# Appendix: Inferring the read-failure boundary of a 6T cell from one mean-shift run

## Model and conventions

The six threshold voltages of a model 6T SRAM cell are taken to be independent and Gaussian. Their deviations from nominal, each divided by its standard deviation, form a vector $\mathbf x$ with density $f(\mathbf x)=(2\pi)^{-3}e^{-|\mathbf x|^2/2}$. The read margin is assumed to be linear,

$$m(\mathbf x)=m_0-\sigma_m\,\mathbf a\cdot\mathbf x ,$$

where $m_0$ is the nominal margin, $\sigma_m$ the standard deviation of the margin and $\mathbf a$ a unit vector. A read fails when $m<0$, that is, beyond the plane $\mathbf a\cdot\mathbf x=\beta$ with $\beta=m_0/\sigma_m$.

Let $\varphi$ and $\Phi$ be the standard normal density and distribution function, and define

$$Q(z)=\Phi(-z),\qquad h(z)=\frac{\varphi(z)}{Q(z)}=-\frac{d\ln Q}{dz}.$$

The failure probability is $p=Q(\beta)$.

Mean-shift importance sampling draws independent points from $f(\mathbf x-\boldsymbol\mu)$ and gives each the weight

$$w=\frac{f(\mathbf x)}{f(\mathbf x-\boldsymbol\mu)}=e^{s^2/2-\boldsymbol\mu\cdot\mathbf x},\qquad s=|\boldsymbol\mu| .$$

If $\theta$ is the angle between $\boldsymbol\mu$ and $\mathbf a$, the shift has the component $t=s\cos\theta$ normal to the boundary and $r=s\sin\theta$ parallel to it. Define $Y_k=w^k$ for a failing point and $Y_k=0$ for a passing one. Under the shifted density $Y_k$ has the expectation $M_k$, and its sample mean is written $\hat M_k$.

## Data

The following values are made for this exercise and rounded as data are. A cell with nominal margin $m_0$ = 160 mV is sampled at $N$ = 200000 points, with a shift of length $s$ = 4.0 along a trial direction. Both $m_0$ and $s$ are taken to be free of error.

| Quantity | Symbol | Value |
|---|---|---|
| Fraction of points that fail | $\hat M_0$ | 0.4466 |
| Mean weighted failure indicator | $\hat M_1$ | 3.14 × 10⁻⁵ |
| Mean of its square | $\hat M_2$ | 1.64 × 10⁻⁸ |

The problem is to find $\beta$, $\theta$ and $\sigma_m$ with their standard errors, and from them the number of samples that the best shift needs for a relative standard error $\varepsilon$ = 0.05 in $p$.

## Moments of the weighted indicator

Let $y=\mathbf a\cdot\mathbf x$, and let $v$ be the coordinate along the part of $\boldsymbol\mu$ parallel to the boundary. The weight does not depend on the other four coordinates, which integrate to one. In $y$ the exponent of the integrand of $M_k$ is

$$-\frac{(y-t)^2}{2}+k\left(\frac{t^2}{2}-ty\right)=-\frac{[y+(k-1)t]^2}{2}+\frac{k(k-1)}{2}t^2 ,$$

and the same identity holds with $v$ and $r$ in place of $y$ and $t$. Integrating over $y>\beta$ and over all $v$, and using $t^2+r^2=s^2$, gives

$$M_k=e^{k(k-1)s^2/2}\,Q\big(\beta+(k-1)t\big).\tag{1}$$

Since $M_1=p$, the estimate $\hat M_1$ is unbiased for every shift. With $n$ samples its relative variance is $V/n$, where $V=M_2/p^2-1$. A relative error $\varepsilon$ therefore requires

$$n=\frac{V}{\varepsilon^2},\qquad 1+V=e^{r^2}\,\frac{e^{t^2}Q(\beta+t)}{Q(\beta)^2}.\tag{2}$$

## Efficiency and best shift

At fixed $t$, a parallel component multiplies $1+V$ by $e^{r^2}$, so the best shift has $r=0$. The shift to the nearest boundary point, $\boldsymbol\mu=\beta\mathbf a$, gives $M_2=e^{\beta^2}\Phi(-2\beta)$. Inserting the large-$z$ expansion $Q(z)=[\varphi(z)/z]\,[1-z^{-2}+O(z^{-4})]$ in (2) yields

$$1+V=\beta\sqrt{\frac{\pi}{2}}\left[1+\frac{7}{4\beta^2}+O(\beta^{-4})\right].$$

With the square bracket replaced by one,

$$n\approx\frac{\beta\sqrt{\pi/2}-1}{\varepsilon^2}.\tag{3}$$

For $r=0$ the derivative of $\ln M_2$ with respect to $t$ is $2t-h(\beta+t)$, which is negative at $t=0$. The variance of a standard normal variable restricted to values above $z$ equals $1-h'(z)$, so $h'<1$ and the second derivative $2-h'$ exceeds one. There is thus a single minimum, at the root of

$$2t_*=h(\beta+t_*).\tag{4}$$

With $h(z)=z+1/z+O(z^{-3})$, this condition becomes $t_*=\beta+1/(\beta+t_*)+O(\beta^{-3})$, and hence

$$t_*=\beta+\frac{1}{2\beta}+O(\beta^{-3}).\tag{5}$$

## Inversion

Because $Q$ is monotonic, each datum can be converted into a distance,

$$z_k=Q^{-1}\!\left(\hat M_k\,e^{-k(k-1)s^2/2}\right),\qquad k=0,1,2 .$$

By (1), data without noise satisfy

$$z_k=\beta+(k-1)t.\tag{6}$$

The three distances then lie on a straight line in $k$, with slope $t$ and value $\beta$ at $k=1$. Three data and two parameters leave one test of the model: the second difference $D=z_0-2z_1+z_2$ must vanish within its error. The first two data supply the preliminary values $\beta=z_1$ = 4.0020 and $t=z_1-z_0$ = 3.8678.

## Propagation of errors

All errors below are standard errors, propagated to first order. The three means come from the same points and are correlated. Since $Y_jY_k=Y_{j+k}$,

$$\operatorname{Cov}(\hat M_j,\hat M_k)=\frac{M_{j+k}-M_jM_k}{N}.$$

A change in a datum moves its distance by $\delta z_k=-\delta\hat M_k/(M_kh_k)$, where $h_k=h\big(\beta+(k-1)t\big)$. The covariance matrix of the distances is therefore

$$C_{jk}=\frac{1}{Nh_jh_k}\left(\frac{M_{j+k}}{M_jM_k}-1\right).\tag{7}$$

It involves the moments up to $M_4$, which are evaluated from (1) at the preliminary values.

| $k$ | Relative error of $\hat M_k$ (%) | $z_k$ | Error of $z_k$ |
|---|---|---|---|
| 0 | 0.25 | 0.1343 | 0.0028 |
| 1 | 0.87 | 4.0020 | 0.0020 |
| 2 | 5.7 | 7.8650 | 0.0072 |

The correlation coefficients are $\rho_{01}$ = 0.29, $\rho_{02}$ = 0.04 and $\rho_{12}$ = 0.57. Half a unit in the last digit of each datum is less than a quarter of its sampling error, and rounding is left out of $C$.

With $\mathbf d=(1,-2,1)^{\mathsf T}$, the variance of $D$ is $\mathbf d^{\mathsf T}C\,\mathbf d$. The data give $D$ = -0.0048 ± 0.0062, within one standard error of zero, so they are consistent with a planar boundary.

Let $A$ be the matrix with rows $(1,-1)$, $(1,0)$ and $(1,1)$, so that (6) reads $\mathbf z=A\,(\beta,t)^{\mathsf T}$. Generalised least squares, which minimises the quadratic form of the residuals with the weight matrix $C^{-1}$, gives the parameters and their covariance matrix $\Sigma$:

$$\begin{pmatrix}\beta\\ t\end{pmatrix}=\Sigma A^{\mathsf T}C^{-1}\mathbf z,\qquad \Sigma=\left(A^{\mathsf T}C^{-1}A\right)^{-1}.\tag{8}$$

Differentiating $p=Q(\beta)$, $\sigma_m=m_0/\beta$, $\theta=\arccos(t/s)$ and (2), all at fixed $s$, carries these errors to the derived quantities:

$$\frac{\delta p}{p}=-h(\beta)\,\delta\beta,\qquad \frac{\delta\sigma_m}{\sigma_m}=-\frac{\delta\beta}{\beta},\qquad \delta\theta=-\frac{\delta t}{r},$$

$$\delta\ln(1+V)=[2h(\beta)-h(\beta+t)]\,\delta\beta-h(\beta+t)\,\delta t.\tag{9}$$

A quantity with gradient $\mathbf g$ in $(\beta,t)$ has the variance $\mathbf g^{\mathsf T}\Sigma\,\mathbf g$. The minimum $V_*$ of $V$ is stationary with respect to the shift, so (2) and (4) give $\delta\ln(1+V_*)=2[h(\beta)-t_*]\,\delta\beta$.

## Inferred cell and sampling cost

Equation (8) gives $\beta$ = 4.0022 ± 0.0020 and $t$ = 3.8673 ± 0.0029. The model cell thus has a four-sigma read failure, with $p$ = 3.14 × 10⁻⁵ and a relative error of 0.86% in $p$. Its margin has the standard deviation $\sigma_m$ = 39.98 ± 0.02 mV. The trial direction misses the normal by $\theta$ = 14.80 ± 0.16 degrees.

The root of (4) is $t_*$ = 4.122, and the two terms of (5) give 4.127. Equation (2) yields the following costs at the required $\varepsilon$.

| Shift | $V$ | $n$ |
|---|---|---|
| None | 3.19 × 10⁴ | 1.27 × 10⁷ |
| As run | 15.1 ± 0.4 | 6030 |
| $\beta\,\mathbf a$ | 4.514 | 1810 |
| $t_*\mathbf a$ | 4.474 ± 0.002 | 1790 |

For the shift as run, the direct estimate $\hat M_2/\hat M_1^2-1$ is 15.6. The logarithm of the ratio in it varies as $2h_1\delta z_1-h_2\delta z_2$, so (7) assigns this estimate an error of 0.8, larger than that of the fitted value.

For the shift $\beta\mathbf a$, the large-$\beta$ form (3) gives $n\approx$ 1610, which is 11% below the value from (2).

The parallel component of the trial shift, $r$ = 1.02, multiplies $1+V$ by 2.84. Replacing that shift by $\beta\mathbf a$ reduces $n$ by a factor of 3.3, and lengthening it to $t_*$ saves a further 0.88%. For this run, correcting the direction therefore gains more than optimising the length.

The shift length $s$ is varied in the figure, which shows the number of samples $n$ from (2) at $\beta$ = 4.0022 and $\varepsilon$ = 0.05, for the trial direction ($\theta$ = 14.80 degrees) and for the normal to the boundary. Along the trial direction no length brings $n$ below 5810, reached at $s$ = 3.75, whereas along the normal it falls to 1790 at $s=t_*$. Both minima are broad, so a small error in the length costs little.

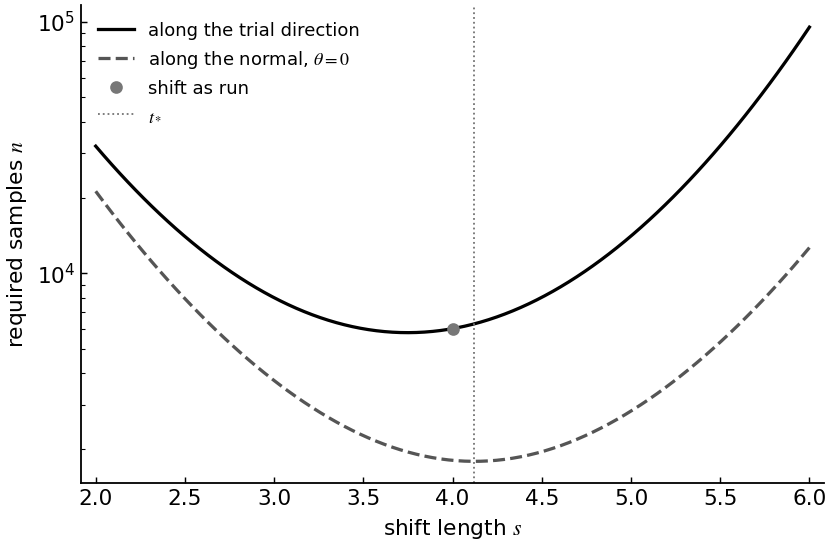

The moments (1) depend on $\mathbf a$ through $\theta$, so the three data confine $\mathbf a$ to a cone about $\boldsymbol\mu$. Its position on the cone follows from the weighted first moment of the failing points. The components parallel to the boundary average to zero and $\int_\beta^\infty y\,\varphi(y)\,dy=\varphi(\beta)$, so the expectation of $Y_1\mathbf x$ is $\varphi(\beta)\,\mathbf a$. A run that also records the sample mean of $Y_1\mathbf x$ thus provides an estimate of the direction of the best shift $t_*\mathbf a$.